# Temperature of the fastest GaP growth from GaCl and P₄

## Problem

I grow GaP from GaCl, P₄ and H₂ by the reaction

$$\mathrm{GaCl(g)}+\tfrac14\,\mathrm{P_4(g)}+\tfrac12\,\mathrm{H_2(g)}\;\rightleftharpoons\;\mathrm{GaP(s)}+\mathrm{HCl(g)} .$$

All molar quantities below refer to one mole of GaP in this equation. I write $H>0$ for the heat released, so that $\Delta H^\circ=-H$, and $S>0$ for the entropy lost, so that $\Delta S^\circ=-S$. The forward reaction has the Arrhenius energy $E>0$ at fixed gas composition. The gas constant is $R_0$, and the growth rate is $R$.

The three reaction parameters are assumed values of a model, and the temperatures and rates that follow from them are the model's.

| Quantity | Value | Status |
|---|---|---|
| Heat released, $H$ | 130 kJ/mol | assumed |
| Entropy lost, $S$ | 120 J/(mol K) | assumed |
| Forward activation energy, $E$ | 200 kJ/mol | assumed |
| Total pressure | 100 kPa | given |
| Standard pressure, $p^\circ$ | 100 kPa | given |
| GaCl pressure | 1 kPa | given |
| P₄ pressure | 0.25 kPa | given |
| HCl pressure | 0.1 kPa | given |
| H₂ pressure | remainder of the total | given |
| Growth rate at 1050 K | 5 nm/s | given, made-up reading |

I want to find:

1. the temperature $T_e$ at which deposition and etching balance;
2. the temperature $T_m$ of the largest growth rate;
3. the prefactor of the rate law and the largest growth rate;
4. the temperature window in which the rate is at least 0.95 of its maximum;
5. the new optimum when the HCl pressure is raised to 0.3 kPa at the same total pressure, and what then happens at the old optimum;
6. the shift of $T_m$ when $E$ is larger by 20 kJ/mol.

My premises are these. The gases are ideal, and GaP is a pure solid of unit activity. The pressures at the surface equal the listed pressures and do not change with temperature. $H$, $S$ and $E$ are constant over the temperatures used. All phosphorus in the vapour is counted as P₄. The molar volume of GaP is constant, so the growth rate is proportional to the net molar rate per area.

## Solution

### 1. Equilibrium temperature

With activities $a_i=p_i/p^\circ$, the reaction quotient is

$$Q=\frac{a_{\mathrm{HCl}}}{a_{\mathrm{GaCl}}\,a_{\mathrm{P_4}}^{1/4}\,a_{\mathrm{H_2}}^{1/2}} .$$

The H₂ pressure is the total minus the other three, which is 98.65 kPa. The pressure units cancel in each activity, and I get $Q$ = 0.4503.

The equilibrium constant follows from $\Delta G^\circ=-H+TS$:

$$\ln K(T)=-\frac{\Delta G^\circ}{R_0T}=\frac{H}{R_0T}-\frac{S}{R_0}.$$

Since $H>0$, $K$ falls as the temperature rises. Equilibrium at the given composition means $K(T_e)=Q$, and therefore

$$T_e=\frac{H}{S+R_0\ln Q}.$$

With $R_0$ = 8.314 J/(mol K), the term $R_0\ln Q$ is −6.63 J/(mol K). The denominator is then 113.4 J/(mol K). Dividing $H$ in J/mol by it leaves kelvin:

**$T_e$ = 1146.7 K.**

### 2. Rate law and its maximum

**From the equilibrium constant to the rate.** I take the forward and backward contributions to the growth rate as

$$R_f=k_f\,a_{\mathrm{GaCl}}\,a_{\mathrm{P_4}}^{1/4}\,a_{\mathrm{H_2}}^{1/2},\qquad R_b=k_b\,a_{\mathrm{HCl}} .$$

They must cancel at every equilibrium composition, which requires $k_f/k_b=K(T)$. Hence $R_b/R_f=Q/K$, and the net rate is

$$R=R_f-R_b=R_f\left(1-\frac{Q}{K(T)}\right).$$

I now replace $Q$ by $K(T_e)$. The entropy terms cancel in the ratio:

$$\frac{Q}{K(T)}=\frac{K(T_e)}{K(T)}=\exp\left[-\frac{H}{R_0}\left(\frac1T-\frac1{T_e}\right)\right].$$

The forward constant is $k_f=k_0\exp(-E/R_0T)$ with constant $k_0$. I collect $k_0$ and the three reactant activities in $A$, which has the unit of a growth rate and does not depend on temperature. This gives

$$R(T)=A\,e^{-E/(R_0T)}\left\{1-\exp\left[-\frac{H}{R_0}\left(\frac1T-\frac1{T_e}\right)\right]\right\}.$$

For $T<T_e$ the brace is positive and the layer grows. At $T_e$ it vanishes. For $T>T_e$ it is negative and the layer is etched.

**Differentiation.** The inverse temperature is the convenient variable. I set

$$x=\frac1T,\qquad x_e=\frac1{T_e},\qquad a=\frac{E}{R_0},\qquad b=\frac{H}{R_0}.$$

Here $a$ and $b$ are in kelvin: $a$ = 24054 K and $b$ = 15635 K. The rate becomes

$$R=A\left[e^{-ax}-e^{-ax-b(x-x_e)}\right],$$

and its derivative is

$$\frac{dR}{dx}=A\,e^{-ax}\left[(a+b)\,e^{-b(x-x_e)}-a\right].$$

The factor before the bracket is positive. The bracket decreases steadily with $x$, equals $b>0$ at $x=x_e$, and tends to $-a<0$ for large $x$. It therefore changes sign once, from plus to minus, at a point $x_m>x_e$. This point is the single maximum of $R$, and it lies below $T_e$ in temperature. Setting the bracket to zero gives

$$e^{-b(x_m-x_e)}=\frac{a}{a+b},\qquad x_m=x_e+\frac1b\ln\left(1+\frac ba\right).$$

In the original quantities,

$$\boxed{\;\frac1{T_m}=\frac1{T_e}+\frac{R_0}{H}\ln\left(1+\frac HE\right)\;}$$

**Numbers.** The two terms on the right are:

- $1/T_e$ = 8.7204 × 10⁻⁴ K⁻¹;
- $(R_0/H)\ln(1+H/E)$ = 3.203 × 10⁻⁵ K⁻¹, with $\ln(1+H/E)$ = 0.5008.

Their sum is 9.0407 × 10⁻⁴ K⁻¹, so

**$T_m$ = 1106.1 K,**

which is 40.6 K below the equilibrium temperature.

**What the condition says.** At the maximum $Q/K=E/(E+H)$, or

$$\frac{K(T_m)}{Q}-1=\frac HE .$$

The left side is the relative supersaturation $K/Q-1$. The growth rate thus peaks where this supersaturation has fallen to $H/E$, here 0.650. The same condition reads $E\,R_f=(E+H)\,R_b$. The backward rate has the Arrhenius energy $E+H$, because $k_b=k_f/K$. At the peak, the slower backward rate gains as much per kelvin as the faster forward rate.

**A bound without $H$.** For $z>0$,

$$\ln(1+z)=\int_0^z\frac{ds}{1+s}<z .$$

With $z=H/E$, the offset $1/T_m-1/T_e$ is smaller than $R_0/E$. Hence

$$\frac{T_e}{1+R_0T_e/E}<T_m<T_e .$$

If I know $T_e$ and $E$ but not $H$, the optimum is already confined between 1094.6 K and 1146.7 K. The lower bound is approached when $H/E\to0$ at fixed $T_e$ and $E$, since then $\ln(1+H/E)/H\to1/E$.

### 3. Prefactor and largest growth rate

The reading at $T_1$ = 1050 K fixes $A$:

$$A=\frac{R(T_1)\,e^{E/(R_0T_1)}}{1-\exp\left[-\dfrac{H}{R_0}\left(\dfrac1{T_1}-\dfrac1{T_e}\right)\right]} .$$

The denominator is 0.715, and $E/(R_0T_1)$ is 22.91. Both are pure numbers, so $A$ carries the unit of the reading:

**$A$ = 62.2 m/s.**

At the maximum the brace of the rate law is $1-E/(E+H)=H/(E+H)$. The peak rate is therefore

$$R_m=A\,\frac{H}{E+H}\,e^{-E/(R_0T_m)} .$$

With $H/(E+H)$ = 0.394 this gives

**$R_m$ = 8.80 nm/s,**

or 1.76 times the rate at 1050 K.

I list the two contributions separately to see how the peak arises:

| $T$ (K) | $R_f$ (nm/s) | $R_b$ (nm/s) | $R$ (nm/s) |
|---|---|---|---|
| 1050 | 6.99 | 1.99 | 5 |
| 1106.1 | 22.3 | 13.5 | 8.80 |
| 1146.7 | 48.3 | 48.3 | 0 |

Both contributions rise down the table. Their difference first grows and then closes to zero, because the backward rate has the larger activation energy.

Temperature is varied in the plot of $R_f$, $R_b$ and their difference $R$, while the gas composition stays fixed with HCl at 0.1 kPa. The gap between the two contributions is widest at $T_m$, where the net rate peaks. It closes at $T_e$, and beyond that the net rate is negative.

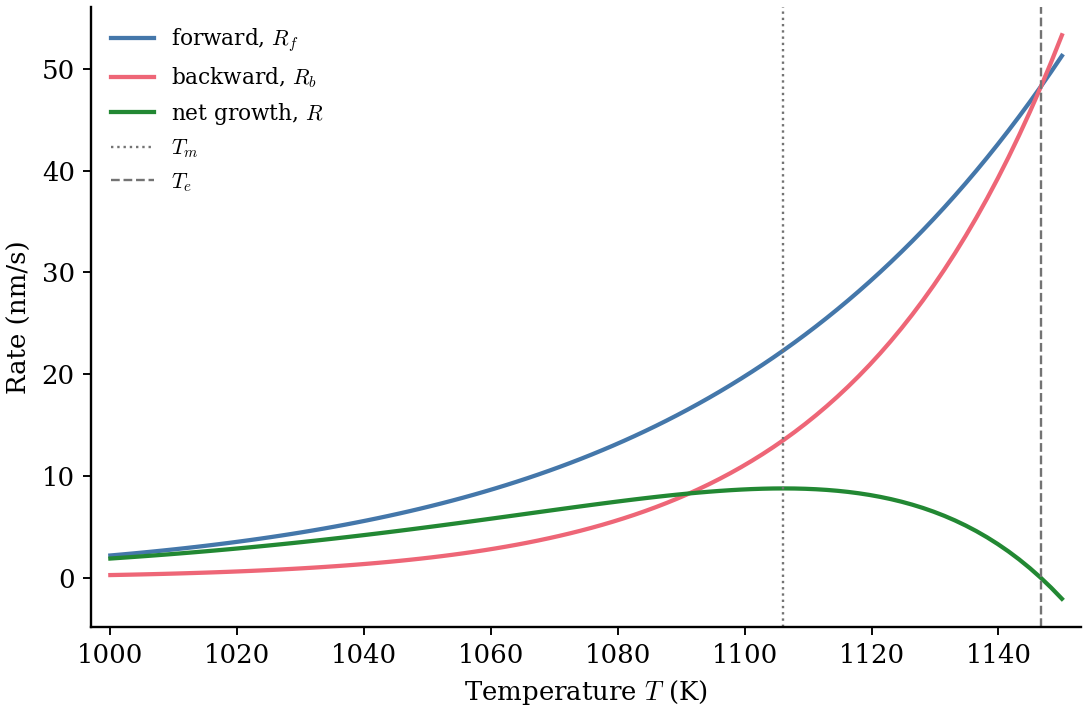

### 4. Temperature window

I measure the inverse temperature from the peak, $w=1/T-1/T_m$. The peak condition removes $A$ and $T_e$ from the ratio of the rate to its maximum:

$$\frac{R}{R_m}=\frac{(a+b)\,e^{-aw}-a\,e^{-(a+b)w}}{b} .$$

I set this ratio equal to 0.95 and solve numerically for the two roots. The positive root gives the lower temperature, and the negative root gives the upper one:

**1092.2 K to 1117.6 K.**

The optimum is not in the middle. The window extends 13.9 K below $T_m$ and 11.4 K above it. An overshoot in temperature therefore costs this model more growth rate than an undershoot of the same size, when that size is the upper distance.

An estimate by hand comes from the second derivative. Expanding the ratio to second order in $w$ gives

$$\frac{R}{R_m}\approx1-\frac{a(a+b)}2\,w^2 .$$

To first order $w=-(T-T_m)/T_m^2$. If the rate may fall to the fraction $\varphi$ of its maximum, the half-width is

$$\delta T\approx R_0T_m^2\sqrt{\frac{2(1-\varphi)}{E(E+H)}} .$$

The units are J/(mol K) times K² divided by J/mol, which is kelvin. The estimate is 12.5 K. Half the width of the numerical window is 12.7 K.

### 5. More HCl in the gas

Inserting the expression for $T_e$ into the boxed result gives the optimum directly from the gas composition:

$$T_m=\frac{H}{S+R_0\ln\left[Q\left(1+\dfrac HE\right)\right]} .$$

The optimum is thus the equilibrium temperature of a gas whose quotient is larger by the factor $1+H/E$. A larger $Q$ lowers both $T_e$ and $T_m$.

With HCl at 0.3 kPa, H₂ drops to 98.45 kPa and $Q$ rises to 1.352. The new temperatures are

- $T_e'$ = 1061.2 K;
- **$T_m'$ = 1026.3 K.**

The optimum has moved down by 79.8 K.

The prefactor contains $a_{\mathrm{H_2}}^{1/2}$, so I rescale it by the square root of the ratio of the H₂ pressures, 0.9990. The new peak rate is

**$R_m'$ = 1.62 nm/s.**

The old optimum of 1106.1 K now lies above $T_e'$. If I left the reactor there, the brace in the rate law would be negative, and the layer would be etched at 18.3 nm/s. After this change of gas the temperature has to come down before the layer can grow.

### 6. Sensitivity to the activation energy

At fixed composition, $H$ and $S$, the equilibrium temperature does not contain $E$. Differentiating the boxed result gives

$$\frac{d}{dE}\left(\frac1{T_m}\right)=\frac{R_0}{H}\,\frac{-H/E^2}{1+H/E}=-\frac{R_0}{E(E+H)} ,$$

and hence

$$\frac{dT_m}{dE}=\frac{R_0T_m^2}{E(E+H)}>0 .$$

A larger forward barrier moves the optimum up towards $T_e$. The slope is 0.154 K per kJ/mol. For an increase of 20 kJ/mol it predicts a shift of 3.08 K. Evaluating the boxed result again with the larger $E$ gives 2.86 K.

## Results

| Quantity | HCl at 0.1 kPa | HCl at 0.3 kPa |
|---|---|---|
| $Q$ | 0.450 | 1.35 |
| Equilibrium temperature (K) | 1146.7 | 1061.2 |
| Temperature of fastest growth (K) | 1106.1 | 1026.3 |
| Largest growth rate (nm/s) | 8.80 | 1.62 |